# Why are the zero-temperature phonon weights for capture at a defect Poissonian, and what exactly is $S$?

**Question.** I am setting up a one-mode model of hole capture at a zinc vacancy in ZnSe. The initial surface $i$ belongs to the doubly negative vacancy plus a hole at the valence-band edge, the final surface $f$ to the singly negative vacancy. Both are parabolas of the same frequency $\omega$, and their minima are a mass-weighted distance $\Delta Q$ apart. I want to use

$$|\langle m_f|0_i\rangle|^2=e^{-S}\frac{S^m}{m!},\qquad S=\frac{\omega\,\Delta Q^2}{2\hbar},$$

but three things are unclear to me:

1. The overlap integral of the two ground-state Gaussians gives $e^{-\omega\Delta Q^2/(4\hbar)}$. How does that fit with $e^{-S}$?
2. Is the relaxation energy $S\hbar\omega$ or $2S\hbar\omega$?
3. The mean of $m$ is $S$, yet energy conservation in capture fixes $m$ by the level position. Which of the two counts?

Could someone derive the formula from the start and put numbers in?

---

**Answer.** In brief: the Gaussian integral is an amplitude, and its square is $e^{-S}$. Each surface has relaxation energy $S\hbar\omega$, and the two together give $2S\hbar\omega$. The Poisson law describes how the initial vibrational state is spread over the final levels, and energy conservation then picks one term of it. Here is the derivation.

## 1. Premises and conventions

- **Separate surfaces.** In each electronic state $e=i,f$ the nuclei move on their own potential surface $U_e$, and the total state is an electronic factor times a vibrational factor.
- **Equal harmonic surfaces.** Let $\mathbf X$ collect the mass-weighted Cartesian coordinates $\sqrt{m_a}\,R_{a\alpha}$ of all atoms $a$, with rigid translations held fixed. Then
$$U_e(\mathbf X)=E_e+\tfrac12(\mathbf X-\mathbf X_e)^{T}D\,(\mathbf X-\mathbf X_e),$$
with the same symmetric, positive definite matrix $D$ for both states. $E_e$ is the energy at the minimum $\mathbf X_e$.
- **One displaced mode.** The vector $\mathbf X_f-\mathbf X_i$ is nonzero and is an eigenvector of $D$ with eigenvalue $\omega^2$.
- **Zero temperature.** Before the transition all modes are in the vibrational ground state of surface $i$.

The electronic energy released between the minima is $\Delta E=E_i-E_f$. The energy of the hole is included in $E_i$. The label $m_f$ means the $m$-th vibrational level of surface $f$, counted from zero.

## 2. From all atoms to one coordinate

Take the unit vector $\mathbf e$ along $\mathbf X_f-\mathbf X_i$ and define

$$Q=\mathbf e\cdot(\mathbf X-\mathbf X_i).$$

The minimum of $U_i$ is then at $Q=0$ and that of $U_f$ at $Q=\Delta Q$, where

$$\Delta Q^2=|\mathbf X_f-\mathbf X_i|^2=\sum_a m_a\,|\mathbf R_{f,a}-\mathbf R_{i,a}|^2 .$$

Let $\mathbf Y$ be the part of $\mathbf X-\mathbf X_i$ orthogonal to $\mathbf e$. Because $D$ is symmetric and $\mathbf e$ is an eigenvector, $D$ maps the space orthogonal to $\mathbf e$ into itself. No cross terms between $Q$ and $\mathbf Y$ arise, and

$$U_i=E_i+\tfrac12\omega^2Q^2+\tfrac12\mathbf Y^TD\,\mathbf Y,$$
$$U_f=E_f+\tfrac12\omega^2(Q-\Delta Q)^2+\tfrac12\mathbf Y^TD\,\mathbf Y .$$

The $\mathbf Y$ terms are identical. The modes in $\mathbf Y$ therefore have the same eigenfunctions on both surfaces, and their overlaps are Kronecker deltas. Since they start in their ground states, a nonzero total overlap requires them to end there too, and they contribute a factor 1. Their zero-point energy is the same on both sides and cancels from energy differences, so I drop it.

What remains is one coordinate $Q$ with conjugate momentum $P$ and $[Q,P]=i\hbar$:

$$H_i=E_i+\tfrac12P^2+\tfrac12\omega^2Q^2,$$
$$H_f=E_f+\tfrac12P^2+\tfrac12\omega^2(Q-\Delta Q)^2 .$$

No mass appears in the kinetic energy because it has been absorbed in $Q$. The sign of $\Delta Q$ depends on the orientation chosen for $\mathbf e$; the formulas below hold for either sign.

## 3. Two sets of ladder operators

For surface $i$ define

$$a=\sqrt{\frac{\omega}{2\hbar}}\,Q+\frac{i}{\sqrt{2\hbar\omega}}\,P .$$

The commutator is

$$[a,a^\dagger]=-\frac{i}{2\hbar}[Q,P]+\frac{i}{2\hbar}[P,Q]=\tfrac12+\tfrac12=1,$$

and multiplying out $a^\dagger a$ gives $H_i=E_i+\hbar\omega(a^\dagger a+\tfrac12)$.

For surface $f$ the same construction applies with $Q-\Delta Q$ in place of $Q$. The momentum is unchanged, so the new operator $b$ differs from $a$ by a real number:

$$b=a-g,\qquad g=\sqrt{\frac{\omega}{2\hbar}}\,\Delta Q .$$

A number commutes with everything, hence $[b,b^\dagger]=1$ and $H_f=E_f+\hbar\omega(b^\dagger b+\tfrac12)$.

This is where equal frequencies enter. With two different frequencies the ratio of the $Q$ and $P$ coefficients would differ between the surfaces, and $b$ would contain $a^\dagger$ as well as $a$.

The initial state obeys $a|0_i\rangle=0$. In terms of $b$ this reads

$$b\,|0_i\rangle=-g\,|0_i\rangle .$$

So the ground state of surface $i$ is an eigenstate of the lowering operator of surface $f$, that is, a coherent state of the final oscillator.

## 4. Every overlap in terms of the first

The final levels are built from their ground state by

$$|m_f\rangle=\frac{(b^\dagger)^m}{\sqrt{m!}}\,|0_f\rangle .$$

Taking the adjoint turns $b^\dagger$ into $b$, which then acts to the right on $|0_i\rangle$. Each of the $m$ factors gives $-g$:

$$\langle m_f|0_i\rangle=\frac{1}{\sqrt{m!}}\langle0_f|b^m|0_i\rangle=\frac{(-g)^m}{\sqrt{m!}}\,\langle0_f|0_i\rangle .$$

All weights are now known up to the common factor $|\langle0_f|0_i\rangle|^2$.

## 5. The common factor, found in two ways

**By normalisation.** The states $|m_f\rangle$ form a complete orthonormal set for functions of $Q$, and $|0_i\rangle$ is normalised. Therefore

$$1=\sum_{m=0}^\infty|\langle m_f|0_i\rangle|^2=|\langle0_f|0_i\rangle|^2\sum_{m=0}^\infty\frac{g^{2m}}{m!}=|\langle0_f|0_i\rangle|^2\,e^{g^2}.$$

Hence $|\langle0_f|0_i\rangle|^2=e^{-g^2}$.

**By direct integration.** The two ground states are Gaussians of equal width:

$$\langle0_f|0_i\rangle=\sqrt{\frac{\omega}{\pi\hbar}}\int_{-\infty}^{\infty}e^{-\omega(Q-\Delta Q)^2/(2\hbar)}\,e^{-\omega Q^2/(2\hbar)}\,dQ .$$

Completing the square,

$$(Q-\Delta Q)^2+Q^2=2\left(Q-\tfrac12\Delta Q\right)^2+\tfrac12\Delta Q^2 .$$

The integral over the first term is $\sqrt{\pi\hbar/\omega}$, which cancels the prefactor, and

$$\langle0_f|0_i\rangle=e^{-\omega\Delta Q^2/(4\hbar)}=e^{-g^2/2}.$$

This is the integral in your first question. It is an amplitude; squaring it doubles the exponent and reproduces the result of the normalisation argument.

With the **Huang-Rhys factor**

$$S=g^2=\frac{\omega\,\Delta Q^2}{2\hbar}$$

the weights are

$$\boxed{\,w_m=|\langle m_f|0_i\rangle|^2=e^{-S}\,\frac{S^m}{m!}\,}$$

The amplitudes themselves are $\langle m_f|0_i\rangle=e^{-S/2}(-g)^m/\sqrt{m!}$. Reversing the sign of $\Delta Q$ changes the sign of those with odd $m$ and leaves every weight as it was.

## 6. Mean, spread and largest weight

The mean follows from the series, whose $m=0$ term vanishes:

$$\langle m\rangle=e^{-S}\sum_{m=1}^\infty\frac{S^m}{(m-1)!}=e^{-S}\,S\,e^{S}=S .$$

In the same way $\langle m(m-1)\rangle=S^2$, so the variance is

$$\langle m^2\rangle-\langle m\rangle^2=(S^2+S)-S^2=S .$$

The standard deviation is $\sqrt S$. Successive weights have the ratio

$$\frac{w_m}{w_{m-1}}=\frac{S}{m},$$

so they grow with $m$ as long as $m<S$ and fall once $m>S$. For non-integer $S$ the largest weight belongs to the integer just below $S$. For integer $S$ the weights at $m=S-1$ and $m=S$ are equal and largest.

## 7. The relaxation energy

Place the nuclei at the initial minimum $Q=0$ and switch to surface $f$. The potential energy above the minimum of $U_f$ is

$$E_{\rm rel}=U_f(0)-U_f(\Delta Q)=\tfrac12\omega^2\Delta Q^2=\hbar\omega\,\frac{\omega\Delta Q^2}{2\hbar}=S\hbar\omega .$$

The mean energy of the initial vibrational state on surface $f$ agrees with this. From $b|0_i\rangle=-g|0_i\rangle$ we have $\langle0_i|b^\dagger b|0_i\rangle=S$, and so

$$\langle0_i|H_f|0_i\rangle=E_f+S\hbar\omega+\tfrac12\hbar\omega .$$

This is the relaxation energy plus the zero-point energy.

As for the factor of two, compare the vertical gaps $U_i-U_f$ at the two minima:

$$U_i(0)-U_f(0)=\Delta E-S\hbar\omega,$$
$$U_i(\Delta Q)-U_f(\Delta Q)=\Delta E+S\hbar\omega .$$

Their difference is $2S\hbar\omega$. It is the sum of the relaxation energies on the two surfaces, each of which is $S\hbar\omega$.

## 8. Which $m$ matters in capture

Let a weak perturbation couple the two electronic states, with an electronic matrix element that is at most linear in the coordinate, $V(Q)=V_0+WQ$. Besides the overlap we then need $\langle m_f|Q|0_i\rangle$. Subtracting the Hamiltonians gives

$$H_f-H_i=-\Delta E-\omega^2\Delta Q\,Q+S\hbar\omega .$$

Put this between $\langle m_f|$ and $|0_i\rangle$. On the left, $H_f$ acts on the bra and $H_i$ on the ket, which yields the factor $-\Delta E+m\hbar\omega$. The terms in $\Delta E$ cancel, and

$$\langle m_f|Q|0_i\rangle=Q_m\,\langle m_f|0_i\rangle,\qquad Q_m=\frac{\hbar\,(S-m)}{\omega\,\Delta Q}.$$

To first order in the coupling, Fermi's golden rule gives the rate

$$\Gamma=\frac{2\pi}{\hbar}\sum_{m=0}^\infty|V_0+WQ_m|^2\,w_m\;\delta(\Delta E-m\hbar\omega),$$

where the delta function is to be integrated over a spread of $\Delta E$. The zero-point energies have cancelled because the frequencies are equal.

This answers your third question. The Poisson weights say how the initial state is distributed over the final levels, with mean $S$. The delta function selects the term $m=\Delta E/(\hbar\omega)$, which need not lie near $S$. The weight that enters the rate is $w_m$ at that $m$.

The length $Q_m$ has a simple meaning. The surfaces cross where $U_i=U_f$, that is, where

$$\Delta E+\omega^2\Delta Q\,Q-S\hbar\omega=0 .$$

With $\Delta E=m\hbar\omega$ the solution is $Q=Q_m$. A linear coupling therefore enters the rate with its value at the crossing point. The crossing lies above the initial minimum by

$$E_{\rm b}=\tfrac12\omega^2Q_m^2=\hbar\omega\,\frac{(m-S)^2}{4S},$$

where $\Delta Q^2=2\hbar S/\omega$ was inserted.

## 9. Numbers for a model zinc vacancy in ZnSe

In the zinc blende structure the vacancy has four Se nearest neighbours. The model rests on these inputs:

- Between the two charge states each of the four Se atoms moves radially by an assumed 0.08 Å, and all other atoms stay in place.
- This pattern is assumed to be a single mode whose wavenumber equals that of the bulk LO phonon, 252 cm⁻¹ (compiled value, Talwar 2016, temperature not stated).
- The mass of a Se atom is taken as 78.97 amu.
- The capture energy is assumed to be $\Delta E=m\hbar\omega$ with $m=$ 12.

**Mode energy.** With $\omega=2\pi c\tilde\nu$ for the wavenumber $\tilde\nu$, the angular frequency is 4.75 × 10¹³ s⁻¹, and $\hbar\omega$ is 31.2 meV.

**Displacement.** The sum over atoms has four equal terms, $\Delta Q^2=4m_{\rm Se}d^2$, which gives 2.02 amu Å². Orienting $\mathbf e$ from $i$ to $f$, $\Delta Q$ is 1.42 amu$^{1/2}$ Å.

**Huang-Rhys factor.** $S=\omega\Delta Q^2/(2\hbar)$ is 7.56, with a standard deviation of $m$ of 2.75. The relaxation energy $S\hbar\omega$ is 236 meV on each surface.

**Weights.** The Poisson formula gives:

| $m$ | $m\hbar\omega$ (meV) | $w_m$ |
|---|---|---|
| 0 | 0 | 5.23 × 10⁻⁴ |
| 4 | 125 | 0.0711 |
| 7 | 219 | 0.146 |
| 8 | 250 | 0.138 |
| 12 | 375 | 0.0378 |

Since $S$ lies between 7 and 8, the largest weight is the one at $m=7$, as the ratio rule in section 6 requires.

**Capture.** The assumed capture energy is 375 meV, which exceeds the relaxation energy. The weight that enters the rate is therefore $w_{12}=$ 0.0378, not the larger value at $m=7$. The surfaces cross at $Q_{12}=$ −0.418 amu$^{1/2}$ Å, on the side of the initial minimum away from the final one, and 20.4 meV above the initial minimum.

The initial surface $U_i$ is compared with the final surface $U_f$ along $Q/\Delta Q$, for $S=$ 7.56, $\hbar\omega=$ 31.2 meV and $\Delta E=$ 375 meV. The parabolas have the same shape, and they cross to the left of both minima, only slightly above the minimum of $U_i$. At $Q=0$ the final surface stands at the relaxation energy, 236 meV, which is below the initial minimum.

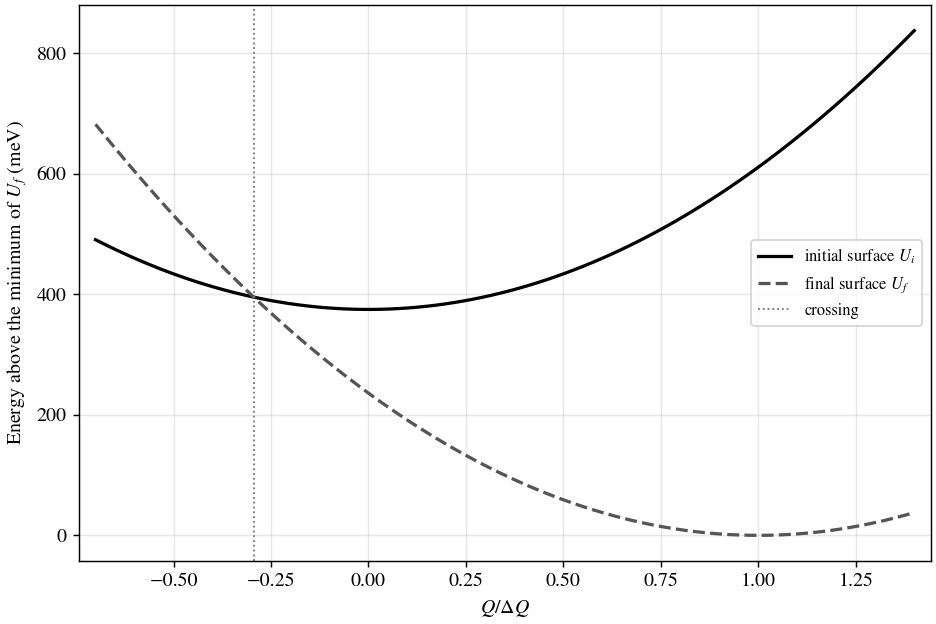

For this model vacancy, then, $S=$ 7.56, the relaxation energy is 236 meV, and the zero-temperature Franck-Condon weight for capture is 0.0378.